# Gel point of a mixed-cation sol with chelated sites

## Premises and conventions

A **free site** is a group on a cation that can condense. One condensation joins two free sites on different cations through one oxygen bridge, counted as one bond. A chelated site cannot condense and is not counted as free.

- Mole fraction $n_i$ of the cations has $f_i$ free sites before condensation, with $\sum_i n_i=1$.
- **Conversion** $a$ is the fraction of these free sites that have reacted.
- **Equal reactivity:** each free site has reacted with probability $a$, independently of the cation type and of the other sites on the cation. Its partner is drawn uniformly from all free sites.
- **No loops:** in the limit of infinitely many cations, a path followed outwards along bonds through any fixed number of steps does not return to a cation already met.
- Chelation is complete before condensation starts, and no chelating ligand leaves before the gel point.

Write

$$S=\sum_i n_i f_i,\qquad D=\sum_i n_i f_i(f_i-1),\qquad B=\frac{D}{S}.$$

$S$ is the mean number of free sites per cation. Take $S>0$ and $B>1$; the second condition places the threshold below full conversion.

The **gel** consists of the cations whose clusters are infinite in the limit of infinitely many cations. A gel exists if these make up a nonzero fraction of all cations, and the gel point $a_c$ is the conversion above which this holds.

## Step 1: which cation lies across a bond

The partner site is drawn uniformly from the free sites. Type $i$ owns $n_if_i$ of the $S$ sites per cation, so the partner cation has type $i$ with probability

$$q_i=\frac{n_if_i}{S}.$$

The weight is the share of sites, not the mole fraction: a cation with more sites is reached more often.

## Step 2: how many bonds lead onwards

A cation of type $i$ reached through one bond has $f_i-1$ other sites. Each has reacted with probability $a$. The mean number of onward bonds is therefore

$$\sum_i q_i\,a(f_i-1)=a\,\frac{\sum_i n_if_i(f_i-1)}{\sum_i n_if_i}=aB.$$

## Step 3: mean cluster size below the threshold

Choose a cation at random. Let $z_g$ be the mean number of cations $g$ bonds away from it. All $f_i$ sites of the starting cation are available, so

$$z_1=a\sum_i n_if_i=aS.$$

Every later cation has used one site for the incoming bond. Since there are no loops, each onward bond reaches a new cation:

$$z_{g+1}=aB\,z_g\quad\Rightarrow\quad z_g=aS\,(aB)^{g-1}.$$

For $aB<1$ the geometric series converges. The mean size of the cluster that contains a randomly chosen cation, with that cation included, is

$$X=1+\sum_{g=1}^{\infty}z_g=1+\frac{aS}{1-aB}.$$

It diverges as $a\to 1/B$ from below.

## Step 4: a gel exists above the threshold

A diverging mean does not by itself prove that a gel forms. For that, let $u$ be the probability that the branch starting at a given free site is finite. There are two ways for this to happen:

- the site has not reacted, with probability $1-a$;
- it has reacted and leads to type $i$, whose $f_i-1$ other branches are all finite, with probability $a\,q_i\,u^{f_i-1}$.

Hence, with the sum over types that have $f_i\ge1$,

$$u=F(u),\qquad F(u)=1-a+a\sum_i q_iu^{f_i-1}.$$

**Which root applies.** Let $u_g$ be the probability that the branch ends within $g$ bonds. Then $u_0=1-a$ and $u_{g+1}=F(u_g)$. Because $F$ is nondecreasing and $F(u)\ge 1-a$, the sequence rises and stays at or below every root in $[0,1]$. Its limit is a root by continuity, so $u$ is the smallest root in $[0,1]$.

**Position of that root.** Two properties follow by substitution and differentiation:

$$F(1)=1,\qquad F'(1)=a\sum_i q_i(f_i-1)=aB.$$

Since $B>1$ is an average of $f_i-1$, some type has $f_i\ge3$. For $a>0$, $F$ is then strictly convex on $[0,1]$.

- If $aB\le1$, the curve lies above its tangent at $u=1$. For $0\le u<1$,
 $$F(u)>1-aB(1-u)\ge u.$$
 The smallest root is $u=1$: every branch is finite with probability 1, and there is no gel.
- If $aB>1$, then $F(u)-u$ is negative just below $u=1$, while $F(0)\ge0$. By continuity a root lies in $[0,1)$, so $u<1$.

A cation is outside the gel if all its branches are finite. The fraction of cations in the gel is

$$G=1-\sum_i n_iu^{f_i},$$

which is zero for $aB\le1$ and positive for $aB>1$. The threshold is $a_cB=1$:

$$\boxed{\,a_c=\frac{\sum_i n_if_i}{\sum_i n_if_i(f_i-1)}\,}$$

## Step 5: effect of chelation

Let a cation species with mole fraction $n$ have $f\ge1$ free sites. A fraction $x$ of this species loses one site each. The change in $f(f-1)$ per chelated cation is

$$(f-1)(f-2)-f(f-1)=-2(f-1).$$

With $S$, $D$ and $B$ denoting the values before chelation,

$$a_c(x)=\frac{S-nx}{D-2(f-1)nx}.$$

Differentiate by the quotient rule. The terms in $x$ cancel in the numerator:

$$\frac{da_c}{dx}=\frac{n\,[\,2(f-1)S-D\,]}{[\,D-2(f-1)nx\,]^2}.$$

As long as $a_c(x)$ stays below 1, chelation raises the gel point if and only if

$$2(f-1)>B.$$

The condition is needed because site removal has two effects: it takes away branching, and it changes how often each cation type is reached. For $f=1$ the condition fails. Blocking that site removes a chain end from the network, and $a_c$ falls.

For $f=3$ in a sol where no cation has more than three free sites, $B$ is an average of numbers no larger than 2. Then $2(f-1)=4>B$, and chelation raises $a_c$.

## Numerical illustration: In-Ga-Zn sol

Take a model sol with In:Ga:Zn = 1:1:1, so each mole fraction is $1/3$. The assumed free sites before chelation are 3 on indium, 3 on gallium and 2 on zinc. One acetylacetone-derived ligand per gallium is assumed to block one site, which leaves 2 on every gallium.

For the unchelated sol,

$$a_c=\frac{3+3+2}{6+6+2}=\frac{8}{14}.$$

For the chelated sol,

$$a_c=\frac{3+2+2}{6+2+2}=\frac{7}{10}.$$

The common factor $1/3$ cancels in both. Each bond uses two sites, so the number of bonds per cation at the gel point is $a_cS/2$.

| Quantity | Unchelated | Gallium chelated |
|---|---:|---:|
| $S$ | 2.67 | 2.33 |
| $D$ | 4.67 | 3.33 |
| $B$ | 1.75 | 1.43 |
| $a_c$ | 0.571 | 0.700 |
| Bonds per cation at $a_c$ | 0.762 | 0.817 |

The chelated sol needs a higher conversion of its remaining sites and also more bonds per cation. The rise in $a_c$ is therefore not a mere result of counting fewer sites.

Now compare both sols at the same conversion, $a=$ 0.65, which lies between the two gel points.

**Chelated sol.** Here $aB<1$, so Step 3 applies. The mean cluster size is $X=$ 22.2 cations, and there is no gel.

**Unchelated sol.** Here $aB>1$, so Step 4 gives a gel. Let $q$ be the share of sites on three-site cations; the rest are on two-site cations. The equation for $u$ becomes

$$u=1-a+a\,[\,q u^2+(1-q)u\,],$$

which factors as

$$(u-1)\,[\,aq\,u-(1-a)\,]=0.$$

The smaller root is $u=(1-a)/(aq)=$ 0.718. With two thirds of the cations carrying three sites and one third carrying two,

$$G=1-\frac{2u^3+u^2}{3},$$

which gives $G=$ 0.581. In this model, chelating one site per gallium keeps the sol ungelled at a conversion where the unchelated sol has 58.1 % of its cations in the gel.

The unchelated sol gels at a lower conversion than the chelated one and has the larger gel fraction from there until both reach $G=1$ at full conversion. The plot shows $G$ against $a$ for In:Ga:Zn = 1:1:1, with 3 free sites on indium, 2 on zinc, and 3 on gallium before chelation or 2 after it. The curves leave zero at $a_c=$ 0.571 and 0.700, and the marked conversion $a=$ 0.65 lies between these gel points.

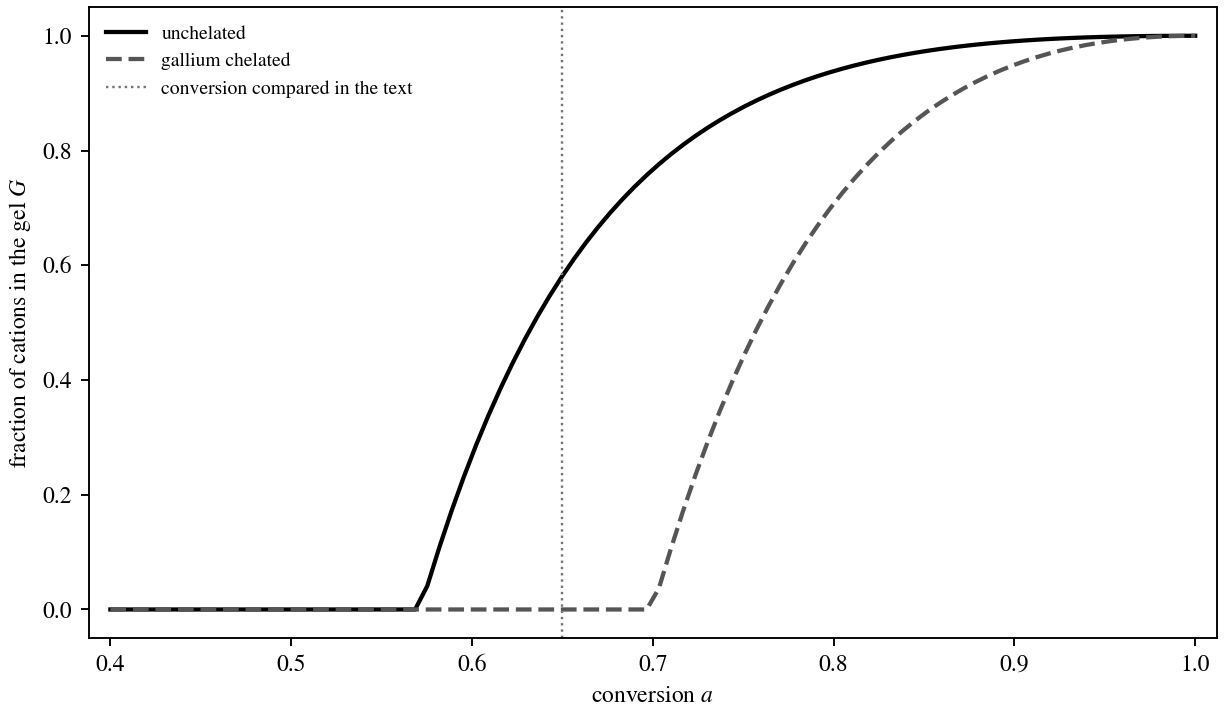

